# Small-$q$ screened interaction and cell average for an isolated layer

## Model and conventions

- Hartree atomic units with Gaussian electrostatics are used: two unit charges a distance $r$ apart have the energy $1/r$. An energy written as an inverse length is converted with the factor $e^2/4\pi\varepsilon_0$ = 14.40 eV Å.
- The layer is a homogeneous sheet of zero thickness at $z=0$, in vacuum. Screening is static.
- The total in-plane field at the sheet induces a dipole moment per area $\mathbf P=\alpha\mathbf E_\parallel$. The sheet polarisability $\alpha>0$ is a length, independent of wave vector and direction. The sheet does not polarise along $z$.
- The supercell repeats the sheet along $z$ with period $L$. The wave numbers along $z$ are $G=2\pi m/L$ with integer $m$.
- In-plane transforms are $g(\mathbf q)=\int d^2\rho\,e^{-i\mathbf q\cdot\boldsymbol\rho}g(\boldsymbol\rho)$, with $q=|\mathbf q|>0$.

A two-point function in the supercell is expanded as

$$g(q;z,z')=\frac1L\sum_{G,G'}e^{iGz}\,g_{GG'}(q)\,e^{-iG'z'}.\tag{1}$$

The element $g_{00}$ is the head. Elements with one zero index are the wings. By (1), $g_{00}/L$ is the head's contribution to the quantity per area, $g(q;z,z')$.

## Problem 1. The truncated interaction

Cut the Coulomb interaction off for $|z-z'|>L/2$ and repeat it with period $L$. Find its matrix elements and the small-$q$ form of the head.

**Solution.** The in-plane transform $\phi(q,z)$ of $1/r$ obeys Poisson's equation, $(\partial_z^2-q^2)\phi=-4\pi\delta(z)$. The solution that decays on both sides, with a jump of $-4\pi$ in slope at $z=0$, is

$$\phi(q,z)=\frac{2\pi}{q}\,e^{-q|z|}.\tag{2}$$

The cut depends on $z$ alone, so it commutes with the in-plane transform. The interaction depends on $z-z'$, so its matrix is diagonal, $v_{GG'}=v_G\delta_{GG'}$, with

$$v_G=\frac{4\pi}{q}\int_0^{L/2}e^{-qz}\cos Gz\,dz=\frac{4\pi}{q}\,\mathrm{Re}\,\frac{1-e^{-(q-iG)L/2}}{q-iG}.$$

Since $e^{iGL/2}=(-1)^m$,

$$v_G=\frac{4\pi}{q^2+G^2}\left[1-(-1)^m e^{-qL/2}\right].\tag{3}$$

The head is $v_0=4\pi(1-e^{-qL/2})/q^2$. Per area,

$$\frac{v_0}{L}=\frac{2\pi}{q}\,f,\qquad f=\frac{1-e^{-qL/2}}{qL/2}=1-\frac{qL}{4}+O(q^2L^2).\tag{4}$$

The factor $f$ is the mean of $e^{-q|z|}$ over $|z|<L/2$, so $0<f<1$. Truncation turns the $1/q^2$ singularity of the head into $1/q$.

## Problem 2. The bare interaction in the plane

Two charges in the sheet interact through $S(q)=L^{-1}\sum_G v_G$, which is (1) at $z=z'=0$. Evaluate $S$ with and without truncation. Find the share of the terms $G\neq0$ in the truncated sum as $q\to0$.

**Solution.** The $v_G/L$ are the Fourier coefficients of (2), restricted to $|z|\le L/2$ and continued periodically. That function is continuous and piecewise smooth. By Dirichlet's theorem its series converges at $z=0$ to its value there:

$$S(q)=\frac{2\pi}{q}\qquad\text{for every }L.\tag{5}$$

Without truncation, the images at $z=jL$ add a geometric series:

$$S_{\rm per}(q)=\frac{2\pi}{q}\sum_{j=-\infty}^{\infty}e^{-q|j|L}=\frac{2\pi}{q}\coth\frac{qL}{2}.\tag{6}$$

Now let $q\to0$ in (3) at $G\ne0$. The terms with even $m$ vanish, and those with odd $m$ tend to $8\pi/G^2$. The sum of $1/m^2$ over odd $m$ of both signs is $\pi^2/4$, so

$$\frac1L\sum_{G\neq0}v_G\;\to\;\frac{2L}{\pi}\cdot\frac{\pi^2}{4}=\frac{\pi L}{2}.\tag{7}$$

By (4), $v_0/L=2\pi/q-\pi L/2+O(q)$. The two constants cancel, as (5) requires.

## Problem 3. Screening by the sheet

Find the irreducible polarisability matrix $\chi_{GG'}$, which relates the induced charge to the total potential. Solve the Dyson equation $W=v+v\chi W$. Give the screened interaction between two charges in the plane, with and without truncation.

**Solution.** A total potential $\Phi$ induces the sheet charge $\sigma=-\nabla\cdot\mathbf P=\alpha\nabla_\parallel^2\Phi$, that is, $\sigma(q)=-\alpha q^2\Phi(q,0)$. Within one period,

$$\chi(q;z,z')=-\alpha q^2\,\delta(z)\,\delta(z'),\qquad \chi_{GG'}=-\frac{\alpha q^2}{L}.$$

All elements are equal. The Dyson equation therefore reads

$$W_{GG'}=v_G\delta_{GG'}-\frac{\alpha q^2}{L}\,v_G\,T_{G'},\qquad T_{G'}=\sum_G W_{GG'}.$$

Summing over $G$ gives $T_{G'}=v_{G'}-\alpha q^2S\,T_{G'}$. Hence $T_{G'}=v_{G'}/(1+\alpha q^2S)$ and

$$W_{GG'}=v_G\delta_{GG'}-\frac{\alpha q^2}{L}\,\frac{v_Gv_{G'}}{1+\alpha q^2S}.\tag{8}$$

The interaction in the plane is

$$W(q)=\frac1L\sum_{G,G'}W_{GG'}=\frac1L\sum_{G'}T_{G'}=\frac{S}{1+\alpha q^2S}.$$

With truncation, insert (5):

$$\boxed{W(q)=\frac{2\pi}{q\,(1+r_0q)},\qquad r_0=2\pi\alpha.}\tag{9}$$

The period has dropped out. The dielectric function of the sheet is $\epsilon(q)=S/W=1+r_0q$, which tends to 1 as $q\to0$. For $r_0q\ll1$ the interaction approaches the bare $2\pi/q$. For $r_0q\gg1$ it approaches $2\pi/(r_0q^2)$.

Without truncation, insert (6):

$$W_{\rm per}(q)=\frac{2\pi}{q\,[\tanh(qL/2)+r_0q]}\;\simeq\;\frac{4\pi}{(L+2r_0)\,q^2}\qquad(qL\ll1).\tag{10}$$

At any finite $L$ the untruncated stack keeps a $1/q^2$ singularity. The limits $q\to0$ and $L\to\infty$ of $qW_{\rm per}$ do not commute: taking $L\to\infty$ first gives $2\pi$, and taking $q\to0$ first gives a divergence.

## Problem 4. The head of the screened interaction

Express $W_{00}/L$ of the truncated supercell through $W(q)$. In which limit do the two agree? What is their difference as $q\to0$ at fixed $L$?

**Solution.** Put $G=G'=0$ in (8), and use (4) and $\alpha q^2S=r_0q$:

$$\frac{W_{00}}{L}=\frac{2\pi}{q}\,f\left[1-\frac{f\,r_0q}{1+r_0q}\right]=W(q)\left[1-(1-f)(1-f\,r_0q)\right].\tag{11}$$

For $qL\to0$ at fixed $r_0q$ we have $f\to1$. In this limit the head per area tends to $2\pi/[q(1+r_0q)]$.

At fixed $L$ and $r_0$, use $1-f=qL/4+O(q^2)$:

$$W=\frac{2\pi}{q}-2\pi r_0+O(q),\qquad \frac{W_{00}}{L}=\frac{2\pi}{q}-2\pi r_0-\frac{\pi L}{2}+O(q).\tag{12}$$

The singular terms agree, and the constants differ by $\pi L/2$. In (8) the screening term is $O(q)$ on the wings and $O(q^2)$ when both indices are nonzero. The missing constant therefore comes from the bare terms with $G\neq0$, which sum to (7).

## Problem 5. The diagonal of the Bethe–Salpeter kernel

Take one valence and one conduction band, with states confined to the plane. Their cell-periodic Bloch functions $u_{v\mathbf k}$ and $u_{c\mathbf k}$ are normalised to one and chosen smooth in $\mathbf k$ around the point considered. The Brillouin zone carries a uniform grid of $N_k$ points, and the unit cell has the area $A_{\rm cell}$.

In the Tamm–Dancoff form, the direct kernel contains the term

$$K_{\mathbf k\mathbf k'}=-\frac{W(|\mathbf k-\mathbf k'|)}{N_kA_{\rm cell}}\,\langle u_{c\mathbf k}|u_{c\mathbf k'}\rangle\langle u_{v\mathbf k'}|u_{v\mathbf k}\rangle .\tag{13}$$

Its other terms have the momentum transfer shifted by a nonzero in-plane reciprocal lattice vector, and they are finite at $\mathbf k'=\mathbf k$. The term (13) is infinite there.

Replace it at that point by an average over the grid cell. Hold the overlaps and the exciton amplitude at their values at the cell centre, and replace the cell by a disc of equal area.

**Solution.** The kernel acts on the exciton amplitude as $\sum_{\mathbf k'}K_{\mathbf k\mathbf k'}\psi_{\mathbf k'}$. Each grid point stands for a cell of area $(2\pi)^2/(N_kA_{\rm cell})$, so the sum discretises an integral:

$$\frac{1}{N_kA_{\rm cell}}\sum_{\mathbf k'}\;\longleftrightarrow\;\int\frac{d^2k'}{(2\pi)^2}.$$

At the centre of the cell $C$ around $\mathbf k'=\mathbf k$, both overlaps equal one. This cell contributes $K_C\psi_{\mathbf k}$, with

$$K_C=-\int_C\frac{d^2q}{(2\pi)^2}\,W(q)=-\frac{\overline W}{N_kA_{\rm cell}}.\tag{14}$$

Here $\overline W$ is the mean of $W$ over $C$. Equal areas, $\pi q_0^2=(2\pi)^2/(N_kA_{\rm cell})$, fix the radius of the disc:

$$q_0=\sqrt{\frac{4\pi}{N_kA_{\rm cell}}}.\tag{15}$$

Write $K_0$ for $K_C$ on the disc. The measure $2\pi q\,dq$ cancels the $1/q$ of (9):

$$\boxed{K_0=-\int_0^{q_0}\frac{dq}{1+r_0q}=-\frac{\ln(1+r_0q_0)}{r_0}.}\tag{16}$$

The value that replaces $W(0)$ in (13) is thus

$$\overline W=\frac{4\pi\ln(1+r_0q_0)}{r_0q_0^2}.$$

The premises of (16) are a sheet of zero thickness in vacuum, a static and isotropic $\alpha$ that is constant for $q\le q_0$, overlaps and amplitude constant over the cell, and a circular cell. No expansion in $r_0q_0$ was made.

## Problem 6. Other choices for the singular element

Keep the band energies and all other kernel elements fixed, and write $x=r_0q_0$. Find what happens to the exciton energies if

(a) the singular element is set to zero;

(b) the bare interaction is averaged and divided by $\epsilon$ taken at a single point, $q=0$ or $q=q_0$;

(c) the head $W_{00}/L$ is averaged in place of $W$;

(d) the untruncated $W_{\rm per}$ is averaged.

**Solution.** The element $K_0$ is the same for every $\mathbf k$. It enters the Bethe–Salpeter Hamiltonian as $K_0$ times the unit matrix. Replacing it by another number $K'$ shifts every eigenvalue by $K'-K_0$, and leaves the eigenvectors and level spacings unchanged.

(a) With $K'=0$, every exciton energy rises by $|K_0|$. For $x<1$ the logarithm can be expanded:

$$|K_0|=q_0\left(1-\frac x2+\frac{x^2}{3}-\dots\right).$$

On fine grids the shift therefore decays as $q_0\propto N_k^{-1/2}$.

(b) Setting $r_0=0$ in the integral (16) gives the bare value $-q_0$. The two choices are then $K'=-q_0$ and $K'=-q_0/(1+x)$. The integrand of (16) falls from 1 to $1/(1+x)$, so

$$\frac{q_0}{1+x}<|K_0|<q_0.\tag{17}$$

Taking $\epsilon(0)$ lowers the exciton energies, and taking $\epsilon(q_0)$ raises them. The first choice overestimates $|K_0|$ by the factor $x/\ln(1+x)$. This factor grows monotonically with $x$, because its inverse is the mean of the decreasing function $1/\epsilon$ over $0<q<q_0$.

(c) Insert (11) in (14) and call the result $K_{\rm head}$:

$$K_{\rm head}-K_0=\int_0^{q_0}\frac{(1-f)(1-f\,r_0q)}{1+r_0q}\,dq=\frac{Lq_0^2}{8}+O(q_0^3).\tag{18}$$

The leading term equals $\pi L/(2N_kA_{\rm cell})$. It is the constant of (12) times the weight of one grid point. The integrand is positive for $f\,r_0q<1$ and negative for $f\,r_0q>1$.

(d) By (10), the radial integrand $qW_{\rm per}/2\pi$ behaves as $2/[(L+2r_0)q]$ at small $q$. Its integral diverges logarithmically at the lower limit. The untruncated interaction has no finite average over the two-dimensional cell.

## Problem 7. Hexagonal cell against disc

An $n\times n$ grid on a hexagonal lattice has regular hexagons as its Wigner–Seitz cells. Reduce (14) for this cell to one integral, $K_{\rm hex}$. Bound its difference from $K_0$ for all $r_0>0$.

**Solution.** A regular hexagon of inradius $h$ has the area $2\sqrt3\,h^2$. Equating this to $\pi q_0^2$ gives

$$h=q_0\sqrt{\frac{\pi}{2\sqrt3}}.$$

The hexagon consists of 12 congruent wedges, each with $0\le\theta\le\pi/6$ and $q\le h/\cos\theta$. The radial integral is that of (16), and the angle carries the weight $d\theta/2\pi$:

$$K_{\rm hex}=-\frac{6}{\pi r_0}\int_0^{\pi/6}\ln\left(1+\frac{r_0h}{\cos\theta}\right)d\theta.\tag{19}$$

For $r_0\to0$, use $\int_0^{\pi/6}d\theta/\cos\theta=\tfrac12\ln3$:

$$|K_{\rm hex}|\to\kappa q_0,\qquad \kappa=\frac{3\ln3}{\pi}\sqrt{\frac{\pi}{2\sqrt3}}.$$

Numerically, $\kappa$ = 0.99907.

For the bound, compare the two regions. The part of the disc outside the hexagon has the same area as the part of the hexagon outside the disc. The first lies at $q<q_0$ and the second at $q>q_0$. Any strictly decreasing function of $q$ therefore has a larger integral over the disc.

Apply this to two such functions:

- $W$ itself, which gives $|K_0|>|K_{\rm hex}|$;
- $2\pi/q-W=2\pi r_0/(1+r_0q)$, which gives $q_0-|K_0|>\kappa q_0-|K_{\rm hex}|$.

Together,

$$0<|K_0|-|K_{\rm hex}|<(1-\kappa)\,q_0,\tag{20}$$

with $1-\kappa$ = 9.3 × 10⁻⁴.

## Problem 8. A model of monolayer MoS₂

Model the monolayer as the sheet above, on a hexagonal lattice with $a$ = 3.16 Å. This is the compiled lattice constant of bulk 2H-MoS₂ (listed in arXiv:1605.07067), taken over for the layer. Assume a screening length $r_0$ = 40 Å and a supercell period $L$ = 20 Å. The results below belong to this model.

(a) Find $K_0$ for an $n\times n$ grid.

(b) Tabulate it for $n$ = 12, 24, 48, 96 and 192, together with the alternatives of Problems 6 and 7.

(c) From which $n$ on does the bare average exceed $|K_0|$ by less than 10 %?

(d) From which $n$ on does dropping the element shift the exciton energies by less than 10 meV?

**Solution.** (a) The cell area is $A_{\rm cell}=\sqrt3\,a^2/2$ = 8.65 Å², and the sheet polarisability is $\alpha=r_0/2\pi$ = 6.37 Å. With $N_k=n^2$, (15) gives $r_0q_0=n_0/n$, where $n_0=r_0\sqrt{4\pi/A_{\rm cell}}$. Restoring units in (16),

$$K_0=-E_0\ln\left(1+\frac{n_0}{n}\right),\qquad E_0=\frac{e^2}{4\pi\varepsilon_0r_0}.\tag{21}$$

The constants are $E_0$ = 360 meV and $n_0$ = 48.2. On grids with $n<n_0$, the dielectric function more than doubles between the centre and the rim of the disc.

(b) The table follows from (16)–(19). Its last five columns are energies in meV.

| $n$ | $q_0$ (Å⁻¹) | $x=r_0q_0$ | $-K_0$ | $-K_{\rm hex}$ | $-K_{\rm head}$ | $q_0$ (bare) | $q_0/(1+x)$ |
|---|---|---|---|---|---|---|---|
| 12 | 0.100 | 4.02 | 580.7 | 580.2 | 639.7 | 1446.5 | 288.3 |
| 24 | 0.0502 | 2.01 | 396.6 | 396.2 | 397.1 | 723.3 | 240.4 |
| 48 | 0.0251 | 1.00 | 250.3 | 250.1 | 244.7 | 361.6 | 180.4 |
| 96 | 0.0126 | 0.502 | 146.5 | 146.4 | 143.6 | 180.8 | 120.4 |
| 192 | 0.00628 | 0.251 | 80.7 | 80.6 | 79.6 | 90.4 | 72.3 |

Disc and hexagon differ by less than 1 meV on each of these grids. The head average is larger in magnitude than $K_0$ on the coarsest grid and smaller on the finest, through the sign change of the integrand in (18).

The bounds (17) and the head average (18) are plotted with $-K_0$ from (21) against the grid size $n$, for $a$ = 3.16 Å, $r_0$ = 40 Å and $L$ = 20 Å. The two bounds close in on $-K_0$ for $n\gg n_0$, but they spread far apart for $n<n_0$, where $\epsilon$ varies strongly over the disc. The head average stays close to $-K_0$ except on the coarsest grids.

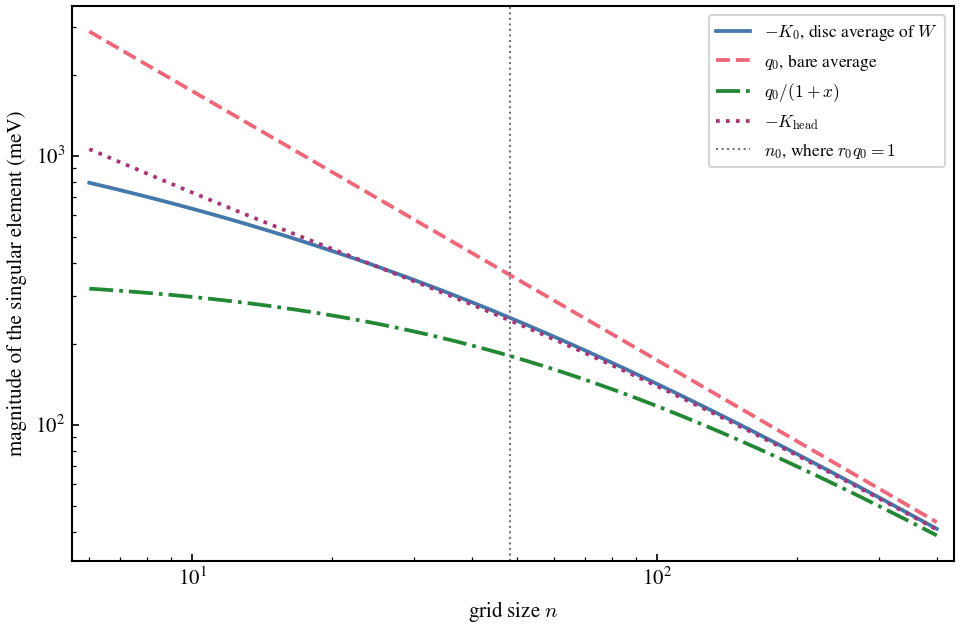

On the grid with $n$ = 24, dropping the element raises every exciton energy by 397 meV. Using the bare average there lowers every exciton energy by 327 meV.

(c) The factor $x/\ln(1+x)$ reaches 1.1 at $x$ = 0.206. It grows with $x=n_0/n$, so the condition holds from $n$ = 234 on.

(d) By (21), $|K_0|<\delta$ requires

$$n>\frac{n_0}{e^{\delta/E_0}-1}.$$

For $\delta$ = 10 meV, the model meets this from $n$ = 1712 on.